# Appendix A. The thermomechanical displacement spectrum and its area

## A.1 Premises and conventions

A resonator is described by one coordinate $x(t)$, its displacement from static equilibrium, with velocity $v=\dot x$. Angle brackets denote ensemble averages, and $k_B$ is the Boltzmann constant. The derivation rests on four premises.

**P1. Linear motion with viscous damping.** The effective mass $m$, the stiffness $k$ and the damping coefficient $b$ are positive constants, independent of amplitude and frequency, and

$$m\ddot x+b\dot x+kx=F(t). \tag{A1}$$

Here $-b\dot x$ is the mean force that the surroundings exert at a given velocity, and $F(t)$ is the fluctuating remainder.

**P2. White force.** The force $F$ is a stationary random process of zero mean whose statistics do not depend on $x$ or $v$. It has no memory:

$$\langle F(t)F(t+\tau)\rangle=C\,\delta(\tau). \tag{A2}$$

The constant $C$ is to be determined.

**P3. Classical thermal equilibrium.** The resonator and its surroundings share one temperature $T$, and classical statistics apply, with $\hbar\sqrt{k/m}\ll k_BT$. The equipartition theorem, applied to the kinetic energy $mv^2/2$, then gives

$$m\langle v^2\rangle=k_BT. \tag{A3}$$

**P4. Steady state.** No drive or readout force acts, and the motion began in the remote past.

The undamped resonance frequency and the quality factor are defined by

$$\omega_0=2\pi f_0=\sqrt{\frac{k}{m}},\qquad Q=\frac{m\omega_0}{b}. \tag{A4}$$

Any value $Q>0$ is allowed, so overdamped motion is included.

For a real stationary process $y$ of zero mean, the autocorrelation $R_y(\tau)=\langle y(t)y(t+\tau)\rangle$ is even in $\tau$. Spectral densities are **one-sided and per hertz**. With $\omega=2\pi f$ and $f\ge 0$, the Wiener–Khinchin relation reads

$$S_y(f)=2\int_{-\infty}^{\infty}R_y(\tau)\,e^{-i\omega\tau}\,d\tau. \tag{A5}$$

The factor 2 folds the negative frequencies onto the positive ones. Inverting the transform at $\tau=0$ gives

$$\langle y^2\rangle=\int_0^\infty S_y(f)\,df, \tag{A6}$$

so the area under the spectrum is the variance. Inserting (A2) into (A5) shows that the force spectrum is the constant $S_F=2C$.

## A.2 Response to a force

The free solutions of (A1) are $e^{st}$, where $s^2+(\omega_0/Q)s+\omega_0^2=0$. The two roots are

$$s_\pm=-\frac{\omega_0}{2Q}\pm\omega_0\sqrt{\frac{1}{4Q^2}-1}. \tag{A7}$$

Their sum $-\omega_0/Q$ is negative and their product $\omega_0^2$ is positive. They are therefore either two negative real numbers or a conjugate pair with negative real part. Every free motion decays, and by P4 the initial conditions leave no trace.

A unit impulse at $t=0$ gives a resonator at rest the velocity $1/m$ without displacing it. The motion that follows is the impulse response

$$g(t)=\frac{e^{s_+t}-e^{s_-t}}{m(s_+-s_-)},\qquad t\ge0, \tag{A8}$$

which satisfies $g(0)=0$ and $\dot g(0)=1/m$. At $Q=1/2$ the roots coincide, and (A8) is replaced by its limit $t\,e^{-\omega_0t}/m$. Since (A1) is linear, the steady motion is the superposition of the responses to all earlier impulses:

$$x(t)=\int_0^\infty g(t')\,F(t-t')\,dt'. \tag{A9}$$

It has zero mean because $F$ has. The susceptibility $\chi$ is defined as the Fourier transform of $g$. Each exponential in (A8) contributes $1/(i\omega-s_\pm)$, and the difference of the two terms cancels the factor $s_+-s_-$:

$$\chi(\omega)=\int_0^\infty g(t)\,e^{-i\omega t}\,dt=\frac{1}{m(i\omega-s_+)(i\omega-s_-)}=\frac{1}{m\left(\omega_0^2-\omega^2+i\omega_0\omega/Q\right)}. \tag{A10}$$

The last form follows from the sum and the product of the roots.

## A.3 From the force spectrum to the displacement spectrum

Writing (A9) at the times $t$ and $t+\tau$, multiplying and averaging gives

$$R_x(\tau)=\int_0^\infty\!\!\int_0^\infty g(t_1)\,g(t_2)\,R_F(\tau+t_1-t_2)\,dt_1\,dt_2. \tag{A11}$$

Insert this into (A5) and change from $\tau$ to $\tau'=\tau+t_1-t_2$. The exponential factorises as $e^{-i\omega\tau'}e^{i\omega t_1}e^{-i\omega t_2}$. Because $g$ is absolutely integrable, the three integrals can be done separately. Those over $t_1$ and $t_2$ give $\chi^*$ and $\chi$, and that over $\tau'$, with the factor 2, gives $S_F$. Hence $S_x=|\chi|^2S_F$.

In terms of the reduced frequency $u=\omega/\omega_0=f/f_0$, and with $m\omega_0^2=k$, this is

$$S_x(f)=\frac{S_F}{k^2D(u)},\qquad D(u)=(1-u^2)^2+\frac{u^2}{Q^2}. \tag{A12}$$

The velocity is the response to the same force with the kernel $\dot g$ in place of $g$, since $g(0)=0$. Integration by parts shows that the transform of $\dot g$ is $i\omega\chi$. The same argument therefore yields

$$S_v(f)=\omega^2S_x(f)=\frac{\omega_0^2S_F}{k^2}\,\frac{u^2}{D(u)}. \tag{A13}$$

## A.4 Two integrals

By (A6), the variances of displacement and velocity require

$$I_0=\int_0^\infty\frac{du}{D(u)},\qquad I_2=\int_0^\infty\frac{u^2\,du}{D(u)}. \tag{A14}$$

Both converge, because $D$ is positive for $u\ge0$ and grows as $u^4$.

First, the definition of $D$ gives $D(1/u)=D(u)/u^4$. The substitution $u\to1/u$ maps the range of integration onto itself and supplies a factor $u^{-2}$. It thus turns the integrand $1/D$ into $u^2/D$, and so $I_0=I_2$.

Second, add the two integrals and divide numerator and denominator by $u^2$:

$$I_0+I_2=\int_0^\infty\frac{(1+u^{-2})\,du}{(u-1/u)^2+Q^{-2}}. \tag{A15}$$

The variable $z=u-1/u$ rises monotonically from $-\infty$ to $\infty$ over this range, and $dz=(1+u^{-2})\,du$ is the numerator. Therefore

$$I_0+I_2=\int_{-\infty}^{\infty}\frac{dz}{z^2+Q^{-2}}=Q\,\Big[\arctan(Qz)\Big]_{-\infty}^{\infty}=\pi Q, \tag{A16}$$

and

$$I_0=I_2=\frac{\pi Q}{2}. \tag{A17}$$

Neither step restricts the size of $Q$.

## A.5 The strength of the force

Integrate (A13) over frequency, with $df=\omega_0\,du/2\pi$:

$$\langle v^2\rangle=\frac{\omega_0^2S_F}{k^2}\,\frac{\omega_0}{2\pi}\,\frac{\pi Q}{2}=\frac{S_FQ}{4m^2\omega_0}=\frac{S_F}{4mb}. \tag{A18}$$

The second equality uses $k=m\omega_0^2$, and the third uses $Q/\omega_0=m/b$. By (A3) this variance equals $k_BT/m$, which fixes

$$S_F=4k_BTb=\frac{4k_BTm\omega_0}{Q},\qquad C=2k_BTb. \tag{A19}$$

This is the fluctuation–dissipation relation for viscous damping. At given $b$ and $T$, the force noise is independent of mass and stiffness.

## A.6 The spectrum, its area and its peak

**Spectrum.** Combining (A10) and (A19) in $S_x=|\chi|^2S_F$ gives

$$\boxed{S_x(f)=\frac{4k_BT\,\omega_0/(mQ)}{(\omega_0^2-\omega^2)^2+(\omega_0\omega/Q)^2}=\frac{4k_BT}{k\,\omega_0Q}\,\frac{1}{D(u)},\qquad\omega=2\pi f.} \tag{A20}$$

**Area.** From (A6), (A17) and the second form of (A20),

$$\boxed{\langle x^2\rangle=\int_0^\infty S_x(f)\,df=\frac{4k_BT}{k\,\omega_0Q}\,\frac{\omega_0}{2\pi}\,\frac{\pi Q}{2}=\frac{k_BT}{k}.} \tag{A21}$$

Both results hold under P1–P4 for every $Q>0$. The mass and the damping cancel from the area. Equipartition was imposed on the kinetic energy in (A3), and (A21) shows that the potential energy then has the same mean, $k\langle x^2\rangle/2=k_BT/2$.

**Values at zero frequency and at resonance.** Since $D(0)=1$ and $D(1)=1/Q^2$,

$$S_x(0)=\frac{4k_BT}{k\,\omega_0Q},\qquad S_x(f_0)=\frac{4k_BT\,Q}{m\omega_0^3}=Q^2S_x(0). \tag{A22}$$

For $u\to\infty$, $D/u^4\to1$, and the spectrum falls as $f^{-4}$.

**Peak.** The maximum of $S_x$ lies at the minimum of $D$. Completing the square in $u^2$ gives

$$D(u)=\left[u^2-\left(1-\frac{1}{2Q^2}\right)\right]^2+\frac{1}{Q^2}\left(1-\frac{1}{4Q^2}\right). \tag{A23}$$

For $Q>1/\sqrt2$ the square bracket vanishes at a positive frequency, and the position and height of the peak are

$$f_p=f_0\sqrt{1-\frac{1}{2Q^2}},\qquad S_x(f_p)=\frac{4k_BT\,Q}{m\omega_0^3}\,\frac{1}{1-1/(4Q^2)}. \tag{A24}$$

The peak exceeds $S_x(f_0)$ by the fraction $1/(4Q^2-1)$, so its height approaches $4k_BTQ/(m\omega_0^3)$ for $Q\gg1$. For $Q\le1/\sqrt2$, $D$ increases with $u$ for all $u>0$, and the maximum is $S_x(0)$.

**Area within a band.** Choose a band $f_1<f<f_2$ with $f_1f_2=f_0^2$ and width $\Delta f=f_2-f_1$. The substitution $u\to1/u$ maps this band onto itself, so the argument of Section A.4 applies with the limits $z=\pm\Delta f/f_0$. The integral of $1/D$ over the band is then $Q\arctan(Q\Delta f/f_0)$. Dividing by $I_0$ gives

$$\frac{1}{\langle x^2\rangle}\int_{f_1}^{f_2}S_x\,df=\frac{2}{\pi}\arctan\frac{Q\,\Delta f}{f_0}. \tag{A25}$$

Half of the variance lies in the band of width $f_0/Q$. At fixed $m$, $k$ and $T$, raising $Q$ narrows this band by the same factor by which it raises $S_x(f_0)$.

The plot below shows the spectrum (A20) at fixed $m$, $k$ and $T$ in the normalised form $f_0S_x/\langle x^2\rangle=2/[\pi QD(u)]$, for which every curve has unit area when its tail beyond $u=2$ is included. The overdamped spectrum, $Q=1/5$, is concentrated near zero frequency, and $Q=1/\sqrt2$ is the limiting case with its maximum still at $f=0$. For $Q=2$ and $Q=5$ the same area gathers into a peak just below $f_0$, which becomes higher and narrower and approaches $f_0$ as $Q$ rises.

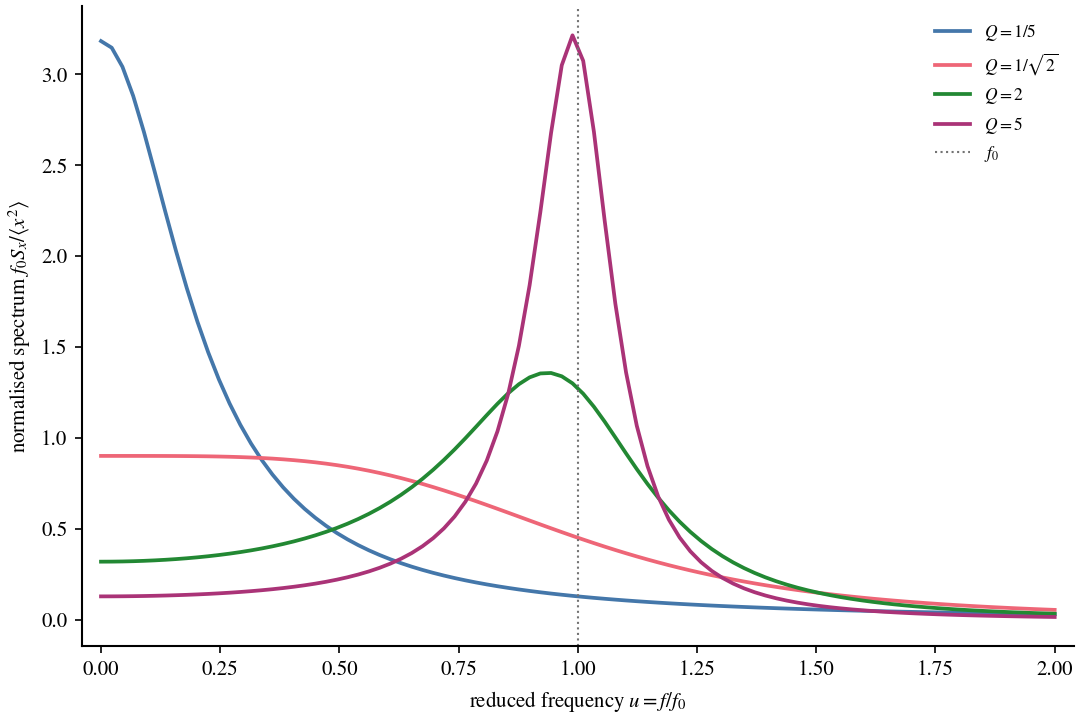

**Limit of detection.** Let a weak signal force be added to the right side of (A1), and let $x$ be read without added noise. Filtering the record with $1/\chi$ recovers the signal together with $F$. Define the detection limit in a bandwidth $B$ as the root-mean-square (rms) signal that equals the rms noise in that bandwidth. For a rigid mass on massless springs, with $x$ and the damped velocity taken relative to the support, an acceleration $a$ of the support along $x$ acts as the force $-ma$. The limits for force and, in this case, for acceleration are

$$F_{\min}=\sqrt{4k_BTbB},\qquad a_{\min}=\frac{F_{\min}}{m}=\sqrt{\frac{4k_BT\omega_0B}{mQ}}. \tag{A26}$$

## A.7 Damping and noise from a rarefied gas

Consider faces of total area $A$ that slide in their own plane at velocity $v$, in an ideal gas of pressure $p$, temperature $T$ and molecular mass $m_g$. Three further premises define the gas model:

- Molecules cross the gaps from fixed walls without colliding, and arrive independently with the Maxwell distribution of a gas at rest.
- Each molecule is re-emitted at once and diffusely, at temperature $T$ in the frame of the face, with no memory of its incoming velocity.
- The molecules are light, $m_g\ll m$.

With the number density $p/k_BT$, the arrival rate per unit area is an integral over the normal velocity component $c_n$:

$$\Phi=\frac{p}{k_BT}\int_0^\infty c_n\sqrt{\frac{m_g}{2\pi k_BT}}\;e^{-m_gc_n^2/2k_BT}\,dc_n=\frac{p}{\sqrt{2\pi m_gk_BT}}. \tag{A27}$$

Sliding does not change this rate, because the face has no normal velocity. Along $x$, a molecule arrives with velocity $c_{\rm in}$ and leaves with $v+c_{\rm out}$. The Maxwell distribution factorises into its Cartesian components, so $c_{\rm in}$ and $c_{\rm out}$ are independent Gaussian variables of zero mean and variance $k_BT/m_g$. The impulse given to the face is $J=m_g(c_{\rm in}-c_{\rm out}-v)$, and at given $v$

$$\langle J\rangle=-m_gv,\qquad\langle J^2\rangle=2m_gk_BT+m_g^2v^2. \tag{A28}$$

By Campbell's theorem, a Poisson train of independent impulses at the rate $\Phi A$ produces the mean force $\Phi A\langle J\rangle$ and the force covariance $\Phi A\langle J^2\rangle\,\delta(\tau)$. The mean force has the viscous form $-bv$ required by P1, with

$$b=\Phi Am_g=pA\sqrt{\frac{m_g}{2\pi k_BT}}. \tag{A29}$$

By (A3), the second term of $\langle J^2\rangle$ is on average $m_g/2m$ times the first. In the limit $m_g/m\to0$ the covariance therefore has the form required by P2, with $C=2\Phi Am_gk_BT=2k_BTb$. Counting molecular impacts thus reproduces (A19).

Since $b\propto p$ in this model, $Q$ and $S_x(f_0)$ vary as $1/p$ and $S_x(0)$ varies as $p$, while the area (A21) is independent of pressure.

## A.8 Illustration: a polysilicon comb resonator in nitrogen

Take a model comb resonator at $T$ = 300 K in nitrogen at $p$ = 100 Pa (1 mbar), with $m_g$ = 28 amu. The following parameters are assumed, and the results are those of the model.

The polysilicon shuttle is rigid, with density $\rho$ = 2300 kg/m³, thickness $t_s$ = 2 µm and plan area $A_p$ = 10000 µm², fingers included. Massless springs give it the lateral stiffness $k$ = 1 N/m. Each of its $N$ = 40 fingers overlaps fixed fingers on both sides over a length $\ell$ = 20 µm. The shuttle slides between a substrate and a cap, and all gaps beside sliding faces have the width $h$ = 2 µm. The molecules are hard spheres of assumed diameter $d$ = 0.4 nm. The model takes the drag (A29) on the top, the bottom and the overlapping finger walls as the whole damping.

The mass is $m=\rho A_pt_s$ = 4.60 × 10⁻¹¹ kg, and the sliding area is $A=2A_p+2N\ell t_s$ = 23200 µm². The hard-sphere mean free path is $\lambda=k_BT/(\sqrt2\,\pi d^2p)$ = 58.3 µm, or 29 times the gap. The two ratios that the premises require to be small are $\hbar\omega_0/k_BT$ = 3.8 × 10⁻⁹ and $m_g/2m$ = 5.1 × 10⁻¹⁶.

| Quantity | Equation | Value |
|---|---|---|
| Resonance frequency $f_0$ | (A4) | 23.5 kHz |
| Damping coefficient $b$ | (A29) | 3.10 × 10⁻⁹ kg/s |
| Quality factor $Q$ | (A4) | 2190 |
| Force noise $\sqrt{S_F}$ | (A19) | 7.17 × 10⁻¹⁵ N/√Hz |
| Low-frequency level $\sqrt{S_x(0)}$ | (A22) | 7.17 × 10⁻¹⁵ m/√Hz |
| Level at resonance $\sqrt{S_x(f_0)}$ | (A22) | 1.57 × 10⁻¹¹ m/√Hz |
| Width $f_0/Q$ holding half the area | (A25) | 10.7 Hz |
| Area $k_BT/k$ | (A21) | 4.14 × 10⁻²¹ m² |
| Displacement $\sqrt{\langle x^2\rangle}$ | (A21) | 64.4 pm |

By (A24), the peak exceeds $S_x(f_0)$ by the fraction 5.2 × 10⁻⁸. Numerical integration of (A20) over all frequencies gives 4.14 × 10⁻²¹ m², in agreement with $k_BT/k$. By (A25), a band of width $10f_0/Q$ holds 93.7 % of this area. In a bandwidth $B$ = 1 Hz, (A26) sets the detection limits of the model at $F_{\min}$ = 7.17 × 10⁻¹⁵ N and $a_{\min}$ = 1.56 × 10⁻⁴ m/s².